# Three-halves law for prereaction between a TMGa stream and an NH₃ stream

**Lecturer:** Two gas streams leave neighbouring slots of a triple-flow GaN injector and run side by side. One carries trimethylgallium (TMGa, species A), the other ammonia (NH₃, species B). We want the amount of product formed per unit area of their interface by the time the gas has travelled for a time $t$. The claim is

$$P_0(t)=\frac{2}{3}\,k\,A_0B_0\,\sqrt{\frac{D_A+D_B}{\pi}}\;t^{3/2}.$$

Here $A_0$ and $B_0$ are the inlet concentrations, $D_A$ and $D_B$ the diffusivities in the carrier gas, and $k$ the rate constant of an irreversible step A + B → product, which consumes one molecule of each.

**Student:** An injector is a steady device. Where does a time come from?

**Lecturer:** From the flow. These are the premises:

1. The interface is the flat plane $x=0$. TMGa enters at $x<0$, NH₃ at $x>0$, and both streams extend without limit in $x$.
2. Both streams move along $z$ with the same uniform speed $u$. The flow is steady and laminar, with no velocity across the interface.
3. Each species obeys Fick's law with its own constant diffusivity. Diffusion along $z$ is left out of the model.
4. The temperature is uniform, and the step above, with rate $kab$ per unit volume, is the sole reaction.

Write $a$ and $b$ for the concentrations with reaction included. The steady balance for TMGa is

$$u\,\frac{\partial a}{\partial z}=D_A\frac{\partial^2 a}{\partial x^2}-k\,ab .$$

With $t=z/u$, the left side becomes $\partial a/\partial t$. The same substitution works for NH₃, so

$$\frac{\partial a}{\partial t}=D_A\frac{\partial^2 a}{\partial x^2}-kab,\qquad
\frac{\partial b}{\partial t}=D_B\frac{\partial^2 b}{\partial x^2}-kab .$$

The initial state is the inlet: $a=A_0$ for $x<0$ and zero elsewhere, $b=B_0$ for $x>0$ and zero elsewhere. The amount of product formed per unit interface area is

$$P(t)=\int_0^t\! ds\int_{-\infty}^{\infty} k\,a(x,s)\,b(x,s)\,dx .$$

**Student:** Does it matter that the product itself diffuses?

**Lecturer:** Not for $P$. It counts formation events, and premise 4 contains no step that removes product or lets it act back on $a$ and $b$.

## Concentrations without reaction

**Student:** The equations are coupled and nonlinear. How can there be a closed formula?

**Lecturer:** We take the leading term in $k$. The rate already contains one factor $k$, so at this order the concentrations inside it are those for $k=0$. Call them $A$ and $B$. Later we bound the error of this replacement.

For $k=0$ each species follows the diffusion equation, whose solution is the initial profile spread by the Gaussian kernel

$$G_i(x)=\frac{1}{\sqrt{4\pi D_i t}}\,e^{-x^2/(4D_it)},\qquad i=A,B .$$

TMGa starts at all points $x'<0$. With $y=x-x'$,

$$A=A_0\int_{-\infty}^{0}G_A(x-x')\,dx'=A_0\int_x^\infty G_A(y)\,dy\equiv A_0F_A(x).$$

NH₃ starts at all points $x'>0$, which gives

$$B=B_0\int_0^{\infty}G_B(x-x')\,dx'=B_0\int_{-\infty}^{x}G_B(y')\,dy'\equiv B_0F_B(x).$$

In terms of the complementary error function,

$$F_A=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_At}}\right),\qquad
F_B=\tfrac12\,\mathrm{erfc}\!\left(\frac{-x}{2\sqrt{D_Bt}}\right).$$

**Student:** At the interface both factors are one half, so the local rate there is $kA_0B_0/4$ at every $t>0$. If the rate at the interface is constant, why isn't the product proportional to $t$?

**Lecturer:** Because $P$ adds up the whole zone where the species overlap, and that zone widens. Both profiles depend on $x$ and $t$ through $x/\sqrt t$ alone, so the zone's width grows as $\sqrt t$. The formation rate per unit area therefore grows as $\sqrt t$, and its time integral as $t^{3/2}$.

**Student:** Then dimensional analysis does the job. The factor $kA_0B_0$ is an amount per volume and time, so it needs a length times a time. The available length is $\sqrt{Dt}$.

**Lecturer:** That fixes the power of $t$. It leaves an unknown function of $D_B/D_A$, and it can't supply the number in front. For those we need the overlap integral

$$J(t)=\int_{-\infty}^{\infty}F_A(x)\,F_B(x)\,dx ,$$

which is a length: the thickness of a layer that would react at the same total rate if it held both species at their full inlet concentrations.

## The overlap integral

**Student:** A product of two error functions with different widths looks unpleasant.

**Lecturer:** Put in the integral forms instead. A pair $(y,y')$ contributes at $x$ when $y>x$ and $y'<x$:

$$J=\int dx\iint G_A(y)\,G_B(y')\,\mathbf 1[\,y'<x<y\,]\,dy\,dy' .$$

The indicator $\mathbf 1$ is one where the condition holds and zero elsewhere. The integrand is non-negative, so Tonelli's theorem lets us integrate over $x$ first. The interval from $y'$ to $y$ has length $y-y'$ if $y>y'$, and there is no interval otherwise. Hence

$$J=\iint_{y>y'}(y-y')\,G_A(y)\,G_B(y')\,dy\,dy' .$$

Now use $w=y-y'$ in place of $y'$. The integral over $y$ at fixed $w$ is

$$G_\Sigma(w)=\int_{-\infty}^{\infty}G_A(y)\,G_B(y-w)\,dy .$$

Since $G_B$ is even, this is a convolution. The Fourier transforms of the two kernels are $e^{-D_Aq^2t}$ and $e^{-D_Bq^2t}$, and their product is $e^{-(D_A+D_B)q^2t}$. So $G_\Sigma$ is again a diffusion kernel, with diffusivity

$$D_\Sigma=D_A+D_B .$$

What remains is a single integral:

$$J=\int_0^\infty \frac{w\,e^{-w^2/(4D_\Sigma t)}}{\sqrt{4\pi D_\Sigma t}}\,dw
=\frac{2D_\Sigma t}{\sqrt{4\pi D_\Sigma t}}
=\sqrt{\frac{D_\Sigma t}{\pi}} .$$

The middle step uses $\int_0^\infty w\,e^{-w^2/(4D_\Sigma t)}dw=2D_\Sigma t$, which follows because the integrand is the derivative of $-2D_\Sigma t\,e^{-w^2/(4D_\Sigma t)}$.

**Student:** I would have expected $\sqrt{D_A}+\sqrt{D_B}$. Each species penetrates the other stream by its own diffusion length, and then the lengths add.

**Lecturer:** Test that against a second derivation. Differentiate $J$ in time and use the diffusion equations for $F_A$ and $F_B$:

$$\frac{dJ}{dt}=\int\left(D_AF_A''F_B+D_BF_AF_B''\right)dx .$$

Integrate each term by parts once. The boundary terms vanish because the first derivatives decay as Gaussians while $F_A$ and $F_B$ stay bounded. Both terms leave the same integral:

$$\frac{dJ}{dt}=-(D_A+D_B)\int F_A'F_B'\,dx .$$

From the definitions, $F_A'=-G_A$ and $F_B'=G_B$. Therefore

$$\frac{dJ}{dt}=D_\Sigma\int G_AG_B\,dx=D_\Sigma\,G_\Sigma(0)=\frac{D_\Sigma}{\sqrt{4\pi D_\Sigma t}} .$$

Since $J(0)=0$, integration returns $J=\sqrt{D_\Sigma t/\pi}$. The diffusivities add before the root is taken.

**Student:** Suppose NH₃ didn't diffuse at all. Can I check that case by hand? Then $F_B$ is a step: zero for $x<0$ and one for $x>0$. The overlap is the TMGa that has crossed the plane, divided by $A_0$:

$$J=\int_0^\infty \tfrac12\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_At}}\right)dx=\sqrt{\frac{D_At}{\pi}} .$$

**Lecturer:** That agrees with the general formula at $D_B=0$. For two equal diffusivities $D$, the formula gives $\sqrt{2Dt/\pi}$, whereas your sum of lengths would give $2\sqrt{Dt/\pi}$. The sum is too large by a factor $\sqrt2$, because each species is diluted where the other one penetrates.

## From rate to accumulated product

**Lecturer:** At leading order the formation rate per unit interface area is

$$\frac{dP_0}{dt}=kA_0B_0\,J(t)=kA_0B_0\sqrt{\frac{D_\Sigma t}{\pi}} .$$

Integrate from the inlet, where no product has formed:

$$P_0(t)=kA_0B_0\sqrt{\frac{D_\Sigma}{\pi}}\int_0^t s^{1/2}\,ds
=\frac23\,kA_0B_0\sqrt{\frac{D_A+D_B}{\pi}}\;t^{3/2}.$$

The factor $2/3$ comes from this time integral. The factor $1/\sqrt\pi$ comes from the overlap of the profiles.

## What "weak reaction" means

**Student:** You replaced $a$ and $b$ by their values without reaction. TMGa is dilute, so little can react anyway. Doesn't that make the replacement safe?

**Lecturer:** No. A small $A_0$ protects the NH₃ from depletion. It doesn't protect the TMGa, because a TMGa molecule surrounded by NH₃ at concentration $B_0$ is consumed at the rate $kB_0$, whatever $A_0$ is. Let's turn this into bounds, using bounded, non-negative solutions $a$ and $b$.

First, the upper bound. The difference $A-a$ starts at zero and satisfies

$$\frac{\partial (A-a)}{\partial t}=D_A\frac{\partial^2(A-a)}{\partial x^2}+kab .$$

This is a diffusion equation with a non-negative source. By Duhamel's principle its solution is the source integrated against the positive Gaussian kernel, so $A-a\ge0$. The same argument gives $b\le B$, and $B\le B_0$ because $F_B\le1$.

**Student:** So reaction lowers both concentrations, and $P\le P_0$. That holds even if the reaction is strong?

**Lecturer:** Yes. The argument placed no limit on $k$, so within the four premises $P_0$ is an upper bound for every $k$.

For the lower bound, define $v=a\,e^{kB_0t}$. Differentiating and inserting the equation for $a$ gives

$$\frac{\partial v}{\partial t}=D_A\frac{\partial^2v}{\partial x^2}+k(B_0-b)\,v .$$

The last term is non-negative since $b\le B_0$, and $v$ starts from the same profile as $A$. The previous argument now gives $v\ge A$, which means

$$a\ge A\,e^{-kB_0t},\qquad b\ge B\,e^{-kA_0t},$$

where the second inequality follows by exchanging the roles of the species. Multiply the two and set $\kappa=k(A_0+B_0)$:

$$AB\,e^{-\kappa t}\le ab\le AB .$$

**Student:** The exponential sits under the time integral. Can you get a bound on $P$ without a special function?

**Lecturer:** Use $e^{-\kappa s}\ge1-\kappa s$. Then

$$P\ge kA_0B_0\sqrt{\frac{D_\Sigma}{\pi}}\int_0^t s^{1/2}(1-\kappa s)\,ds .$$

The integral is $\frac23t^{3/2}-\frac25\kappa t^{5/2}$. Taking out $\frac23t^{3/2}$ leaves

$$P_0\left(1-\tfrac35\kappa t\right)\le P\le P_0 .$$

So "weak" means $k(A_0+B_0)t\ll1$, and the relative error of the law is at most $\frac35\kappa t$ of $P_0$. As $k\to0$ at fixed $t$, the ratio $P/P_0$ tends to one.

## Where the product forms

**Student:** The result is symmetric in $D_A$ and $D_B$. If NH₃ diffuses faster than TMGa, surely the product doesn't form symmetrically about the interface?

**Lecturer:** The total is symmetric, but the position isn't. Take the first moment of the overlap,

$$M(t)=\int_{-\infty}^{\infty}x\,F_AF_B\,dx ,$$

and repeat the differentiation in time. Integration by parts now also acts on the factor $x$:

$$\frac{dM}{dt}=D_A\int G_A\,(F_B+xG_B)\,dx-D_B\int G_B\,(F_A-xG_A)\,dx .$$

The terms with $xG_AG_B$ vanish because their integrand is odd. For the others, $F_B-\frac12$ and $F_A-\frac12$ are odd while the kernels are even and normalised, so $\int G_AF_B\,dx=\int G_BF_A\,dx=\frac12$. Hence

$$\frac{dM}{dt}=\frac{D_A-D_B}{2},\qquad M=\frac{(D_A-D_B)\,t}{2},$$

since $M(0)=0$. Dividing by $J$ gives the mean position at which product is forming at time $t$:

$$\bar x(t)=\frac{M}{J}=\frac{D_A-D_B}{2}\sqrt{\frac{\pi t}{D_A+D_B}} .$$

For $D_B>D_A$ this is negative. The reaction zone's mean position then lies in the TMGa stream, because the faster NH₃ enters it further than TMGa enters the NH₃ stream.

## What the gas speed does

**Student:** If I double the gas speed, I halve $t$. Does the product leaving the zone fall by $2^{3/2}$?

**Lecturer:** Distinguish two quantities. At distance $L$ from the slots, $t=L/u$. The product flow through the cross-section, per unit breadth of the interface, is the formation rate summed over the path:

$$\Phi=\int_0^L dz\int kAB\,dx=u\,P_0(L/u)
=\frac23\,kA_0B_0\sqrt{\frac{D_\Sigma}{\pi}}\;\frac{L^{3/2}}{u^{1/2}} .$$

At fixed inlet concentrations, doubling $u$ lowers $P_0$ by $2^{3/2}$ but lowers $\Phi$ by $\sqrt2$. The TMGa supply through a slot of fixed height grows in proportion to $u$, so the ratio of product flow to TMGa supply does fall by $2^{3/2}$. Doubling $L$ at fixed speed raises both $P_0$ and $\Phi$ by $2^{3/2}$.

## Numerical illustration

**Student:** Put numbers in for one TMGa/NH₃ interface of the injector.

**Lecturer:** Take a model system with these conditions:

- pressure 20 kPa and gas temperature 500 K
- TMGa mole fraction 2 × 10⁻⁴ in its stream, NH₃ mole fraction 0.1 in the other
- gas speed 1 m/s and path length 10 mm

The transport and rate parameters are assumed: $D_A=$ 0.8 cm²/s, $D_B=$ 2 cm²/s and $k=$ 2 m³/(mol s).

The ideal gas law gives a total concentration $p/(RT)$ of 4.81 mol/m³. Multiplying by the mole fractions gives $A_0=$ 9.62 × 10⁻⁴ mol/m³ and $B_0=$ 0.481 mol/m³. The travel time is $t=L/u=$ 10 ms.

**Student:** Before using the law, I check that the reaction is weak. I get $\kappa t=$ 0.00964, so the law overestimates the product by at most 0.58 percent of $P_0$.

**Lecturer:** That is below 1 percent, so we can proceed. The overlap length at the end of the path is $J=$ 0.944 mm, and the product formed per unit interface area is

$P_0=$ 5.83 × 10⁻⁹ mol/m².

**Student:** How much of the TMGa stream is that?

**Lecturer:** Divide by $A_0$. The product contains as much gallium as a layer of the entering TMGa stream 6.06 µm thick. The mean position of the reaction zone at the end of the path is $\bar x=$ −0.636 mm, on the TMGa side. The product flow per unit breadth of the interface is $\Phi=uP_0=$ 5.83 × 10⁻⁹ mol/(m s). These values belong to the model with its assumed $D_A$, $D_B$ and $k$.

The overlap zone widens as $\sqrt t$ while the rate at the interface stays constant, and this is the step that makes the product grow as $t^{3/2}$. The figure shows the leading-order local rate $F_AF_B$ across the interface after 2.5 ms, 5 ms and 10 ms, with $D_A=$ 0.8 cm²/s and $D_B=$ 2 cm²/s held fixed. All three curves pass through the same value at $x=0$, and each reaches further into the TMGa stream, at $x<0$, than into the NH₃ stream.

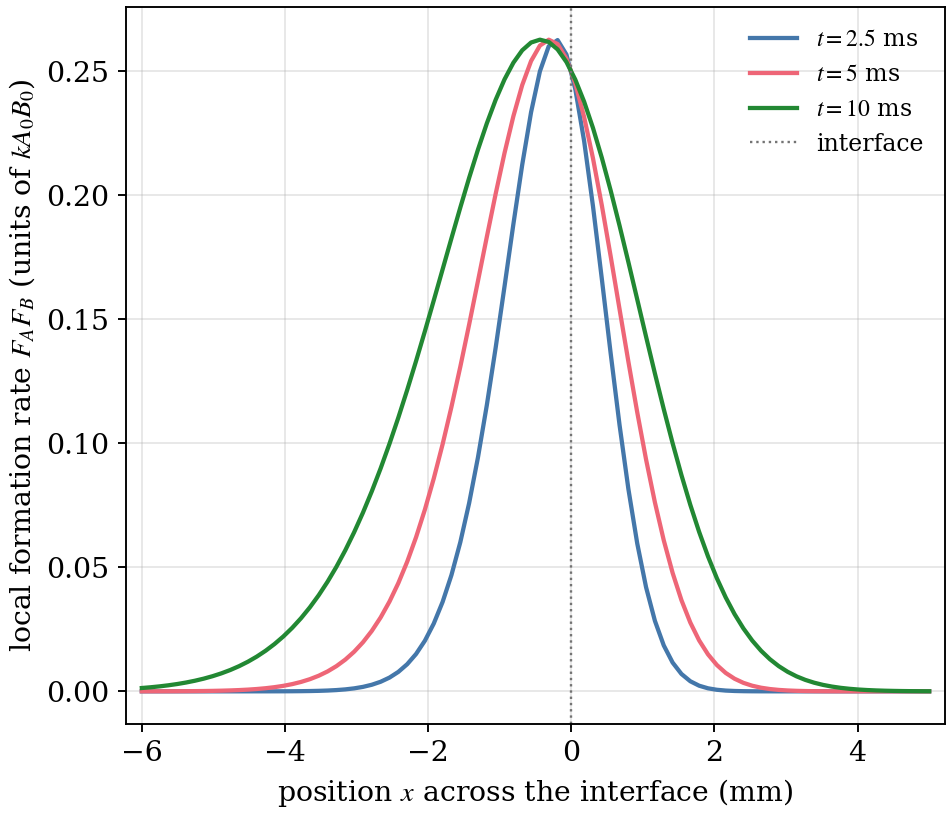

